Sparsity of the optimal source for a fixed thick mask

1. The linear programme

Divide the source into finitely many mutually incoherent pixels with intensities s_p ≥ 0. A pixel is bright if s_p > 0. Pixel p at unit intensity produces the wafer field E_p(r). The diffraction amplitudes of a thick mask depend on the direction of incidence, so each pixel has its own set. Mask, pupil and focus are fixed. The images I_p = |E_p|² are then fixed functions, and

I(r) = Σ_p s_p I_p(r).   (1)

The resist is modelled by a threshold, which is the unit of intensity. Prescribe J edge points r_j, each with a unit normal n_j from the dark to the bright side. Write I_jp = I_p(r_j) and I′_jp = n_j·∇I_p(r_j). The slope at edge j is Σ_p I′_jp s_p.

To first order, a relative dose change γ moves an edge of positive slope by −γ/slope along n_j. The smallest slope therefore marks the most sensitive edge. Maximising it is the problem

maximise t subject to
Σ_p I_jp s_p = 1 and Σ_p I′_jp s_p ≥ t for j = 1, …, J, with all s_p ≥ 0.   (2)

This is a linear programme in the s_p and t. The total source power is left free. The mask thickness enters through the coefficients and does not affect the linearity.

Since ∇|E|² = 2 Re(E*∇E), I′_jp vanishes where I_jp does. The slope at edge j thus cannot exceed the largest ratio I′_jp/I_jp among pixels with I_jp > 0. Hence (2) is bounded if it is feasible, and a feasible bounded linear programme attains its optimum t*. If t* > 0, the image crosses the threshold in the intended sense at every controlled edge.

2. The bound

Statement: if (2) is feasible, some optimal source has at most 2J − 1 bright pixels, however many pixels are available.

Proof. Take an optimal source with the fewest bright pixels, K of them, and suppose K ≥ 2J. Seek changes d_p of the bright pixels and a number τ such that

Σ_p I_jp d_p = 0 and Σ_p I′_jp d_p = τ for j = 1, …, J.   (3)

These are 2J homogeneous equations in K + 1 > 2J unknowns, so a nonzero solution exists. It has d ≠ 0, because d = 0 would give τ = 0.

For small z of either sign, the source s + zd is nonnegative, holds all thresholds and has worst slope t* + zτ. Optimality forces τ = 0. Choose the sign of d so that some d_p is negative, and raise z until the first pixel goes dark. The new source is optimal and has fewer bright pixels, a contradiction. Hence

K ≤ 2J − 1.   (4)

The count is J thresholds plus J slopes, less one because the common change τ of the slopes is free. A further linear constraint, such as a fixed total power, adds one equation to (3) and raises the bound by one.

3. A five-order tip-to-tip model

Dark line segments run along x on a rectangular lattice with wafer-scale periods L_x = 54 nm and L_y = 36 nm. The origin is the middle of a bright tip-to-tip gap. Put X = 2πx/L_x and Y = 2πy/L_y. The six controlled edges are

two tips at (X, Y) = (±π/3, 0), with normals pointing into the gap;
four sides at (X, Y) = (±2π/3, ±π/2), with normals pointing away from the line axis y = 0.

The gap is 18 nm long. The line is 18 nm wide at the side points.

Imaging is scalar, in focus and free of aberrations, with λ = 13.5 nm and NA = 0.33. A pixel has a position σ in a pupil of unit radius. Mask order (μ, ν) lies at σ + (λ/NA)(μ/L_x, ν/L_y). If that point is inside the pupil, the order adds its amplitude times exp[i(μX + νY)] to the field. The carrier wave common to all orders is dropped.

The model mask has five orders, with amplitudes

1 for (0, 0),   u e^(iδ) for (±1, 0),   −v e^(iδ) for (0, ±1).

The low-index absorber and its thickness are represented by these amplitudes: assumed moduli u = 0.4 and v = 0.6, and an assumed phase δ that depends on the pixel. Mirror symmetry in x and in y is also assumed. All numbers below belong to this model.

The source has 16 pixels in four classes k. Each class consists of the four points σ = (εσ_x, ησ_y) with ε, η = ±1. The pupil condition gives these fields:

k | σ_x | σ_y | assumed δ_k (rad) | field E
1 | 0.1 | 0.1 | 0.5 | 1 + 2u e^(iδ) cos X
2 | 0.1 | 0.4 | 0.7 | 1 + e^(iδ)[2u cos X − v e^(−iηY)]
3 | 0.1 | 0.9 | 0.3 | 1 − v e^(iδ) e^(−iηY)
4 | 0.5 | 0.6 | 0.6 | 1 + e^(iδ)[u e^(−iεX) − v e^(−iηY)]

Write a = cos X, b = cos Y and c_k = cos δ_k. The means of |E|² over the four pixels of each class are

Ī₁ = 1 + 4uc₁a + 4u²a²,
Ī₂ = 1 + v² + 4uc₂a + 4u²a² − 2vc₂b − 4uvab,
Ī₃ = 1 + v² − 2vc₃b,
Ī₄ = 1 + u² + v² + 2uc₄a − 2vc₄b − 2uvab.   (5)

A single pixel of class 1 has the image Ī₁. A single pixel of class 2 or 3 has the image

Ī_k − 2ηv sin δ_k sin Y.   (6)

For class 3 this equals 1 + v² − 2v cos(Y − ηδ₃). The mask phase thus displaces the fringes by ηδ₃L_y/(2π) = ±1.72 nm, in opposite directions for the two signs of η.

4. Reduction to two kinds of edge

Let w_k be the summed intensity of class k. Measure slopes in units of q = 2π/L_y, and put ρ = (√3/2)L_y/L_x = 0.577. At a tip a = 1/2, b = 1 and the slope is ρ ∂Ī/∂a. At a side a = −1/2, b = 0 and the slope is −∂Ī/∂b.

From (5), the tip intensities A_k and side intensities B_k are

A₁ = 1 + u² + 2uc₁,   B₁ = 1 + u² − 2uc₁,
A₂ = 1 + u² + v² + 2(u − v)c₂ − 2uv,   B₂ = 1 + u² + v² − 2uc₂,
A₃ = 1 + v² − 2vc₃,   B₃ = 1 + v²,
A₄ = 1 + u² + v² + (u − 2v)c₄ − uv,   B₄ = 1 + u² + v² − uc₄.

The tip slopes G_k and side slopes H_k are

G₁ = 4ρu(c₁ + u),   H₁ = 0,
G₂ = 4ρu(c₂ + u − v),   H₂ = 2v(c₂ − u),
G₃ = 0,   H₃ = 2vc₃,
G₄ = 2ρu(c₄ − v),   H₄ = v(2c₄ − u).

k | A_k | B_k | G_k | H_k
1 | 1.862 | 0.458 | 1.180 | 0
2 | 0.734 | 0.908 | 0.522 | 0.438
3 | 0.214 | 1.360 | 0 | 1.146
4 | 0.620 | 1.190 | 0.104 | 0.750

The two reflections permute the pixels of a class, the tips among themselves and the sides among themselves. Any pixel of class k therefore gives A_k and G_k when averaged over the tips, and B_k and H_k when averaged over the sides. Averaging the constraints of (2) shows that every feasible source, symmetric or not, obeys

Σ A_k w_k = Σ B_k w_k = 1,   Σ G_k w_k ≥ t/q,   Σ H_k w_k ≥ t/q.   (7)

Conversely, any nonnegative solution of (7) gives a solution of (2) with the same t: share each w_k equally among its four pixels. The two programmes have the same optimum.

Programme (7) has the form (2) with J = 2 and classes in place of pixels. Its bound is three bright classes, so four is the smallest number of classes for which the bound excludes anything.

5. Solution in closed form

Put D_k = A_k − B_k. The table gives D₁ > 0 and D₂, D₃, D₄ < 0. Class 1 makes the tips brighter than the sides, and the other classes do the reverse. Equal intensity at tips and sides requires

w₁ = −(D₂w₂ + D₃w₃ + D₄w₄)/D₁.   (8)

For k = 2, 3, 4 define

N_k = D₁B_k − D_kB₁ > 0,   f_k = N_k w_k/D₁ ≥ 0.   (9)

The remaining threshold condition becomes f₂ + f₃ + f₄ = 1. Every feasible source is thus a convex mixture of three pair sources, each made of class 1 and one class k. Its tip slope is T = Σ f_k T_k and its side slope is S = Σ f_k S_k, where

T_k = (D₁G_k − D_kG₁)/N_k,   S_k = D₁H_k/N_k.   (10)

pair | T_k | S_k
1 with 2 | 0.692 | 0.454
1 with 3 | 0.556 | 0.661
1 with 4 | 0.424 | 0.545

The first pair is limited by its sides, the second by its tips. Mix these two so that T = S. With Ω = T₂ − S₂ + S₃ − T₃,

f₂ = (S₃ − T₃)/Ω,   f₃ = (T₂ − S₂)/Ω,   f₄ = 0,   (11)

and the common slope is

t₀ = (T₂S₃ − T₃S₂)/Ω.   (12)

To prove optimality, put θ = (S₃ − S₂)/Ω = 0.603, which lies strictly between 0 and 1. Substitution gives θT_k + (1 − θ)S_k = t₀ for k = 2 and 3. The third pair falls short by

R = t₀ − θT₄ − (1 − θ)S₄ = 0.125 > 0.

The smaller of two numbers cannot exceed their weighted mean, so every mixture obeys

min(T, S) ≤ θT + (1 − θ)S = t₀ − R f₄ ≤ t₀.   (13)

Equality requires f₄ = 0 and T = S. Hence (11) is the unique optimum of (7), and t* = qt₀.

In numbers, f₂ = 0.306, f₃ = 0.694 and t₀ = 0.598. The worst slope is t* = 0.104 nm⁻¹ in units of the threshold. Equations (8) and (9) give the class totals

w₁ = 0.366,   w₂ = 0.318,   w₃ = 0.400,   w₄ = 0.

With equal sharing, the intensity is 1.63 in the middle of the gap and 0.432 in the middle of a segment.

A single class is infeasible, because no D_k vanishes. A feasible source with two classes is one of the three pairs. The best of them has worst slope T₃ = 0.556, and the third class raises this by 7.5 %. The optimum needs three classes, so the bound 2J − 1 is attained for J = 2.

Why do three classes beat every pair? The plot shows T and S against f₃ for f₄ = 0, with u = 0.4, v = 0.6 and the phases held fixed: the tip slope falls as the side slope rises, so the smaller of the two peaks at their crossing, f₃ = 0.694, where classes 1, 2 and 3 are all bright. With class 4 in place of class 2 (f₂ = 0), the worst slope never exceeds T₃ = 0.556 and stays below t₀ = 0.598.

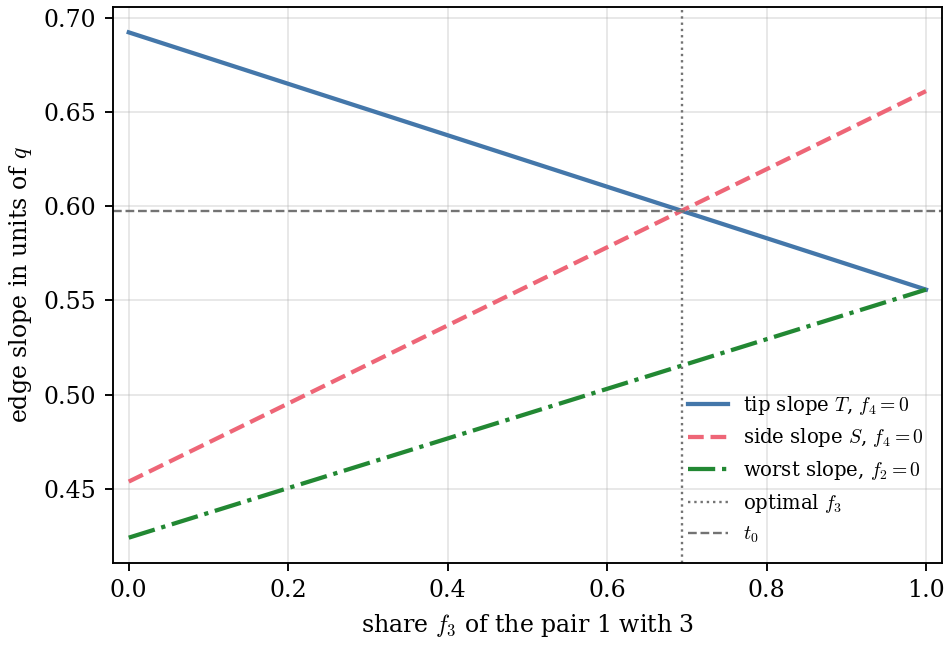

6. Counting pixels for six edges

For J = 6 the bound (4) is 11. Equal sharing lights all four pixels of classes 1, 2 and 3, which makes 12. This source is optimal, so "some optimal source" in the statement cannot be replaced by "every optimal source". A sparser optimum must exist, and it can be constructed.

By section 4 and the uniqueness of (11), every optimal source has the class totals found above. Let Δ_k be the intensity of class k at η = +1 minus that at η = −1. By (6) the image is

I = w₁Ī₁ + w₂Ī₂ + w₃Ī₃ − 2v(Δ₂ sin δ₂ + Δ₃ sin δ₃) sin Y.   (14)

At the sides sin Y = ±1, so the thresholds require

Δ₂ sin δ₂ + Δ₃ sin δ₃ = 0.   (15)

When (15) holds, the image equals that of equal sharing and the source is optimal. The displacement caused by the mask phase in one class is then cancelled by the other class.

Three pixels, one per class, would have |Δ₂| = w₂ and |Δ₃| = w₃. Equation (15) would then demand w₂ sin δ₂ = w₃ sin δ₃. These products are 0.205 and 0.118, so three pixels do not suffice.

Four do. Take Δ₃ = w₃ and Δ₂ = −w₃ sin δ₃/sin δ₂, which satisfies |Δ₂| < w₂. With ε = +1 throughout, the source is

class | η | intensity
1 | +1 | w₁ = 0.366
2 | +1 | (w₂ + Δ₂)/2 = 0.067
2 | −1 | (w₂ − Δ₂)/2 = 0.251
3 | +1 | w₃ = 0.400

It holds all six edges at threshold, each with slope t*. The sparsest optimum of the model has four bright pixels.

7. Comparison with the general statement

programme | J | available | bound 2J − 1 | fewest bright at the optimum
classes, (7) | 2 | 4 | 3 | 3
pixels, (2) | 6 | 16 | 11 | 4

The six-edge model stays below its bound because its images are linearly dependent. All 12 pixel images of classes 1 to 3 are combinations of the four functions Ī₁, Ī₂, Ī₃ and sin Y. Any five of these pixels therefore admit a nonzero solution of (3) with τ = 0, and one of them can be darkened.

For general coefficients in (2) the bound cannot be lowered at any J. Take pixels p = 0, …, 2J − 2 with total intensity Z, and choose the coefficients directly, without reference to a mask:

intensity at edge j: Z + (s_j − s₀)/2 for j < J, and Z for j = J;
slope at edge j, in any fixed unit: Z + e_j,

where e_j = s_(J−1+j) − s₀ for j < J, and e_J is minus the sum of the other e_j.

The thresholds force Z = 1 and s_j = s₀ for j < J. The e_j sum to zero, so the worst slope is at most 1, and it equals 1 if and only if every e_j vanishes. The unique optimum is then s_p = 1/(2J − 1) for all p. For six edges it has 11 bright pixels.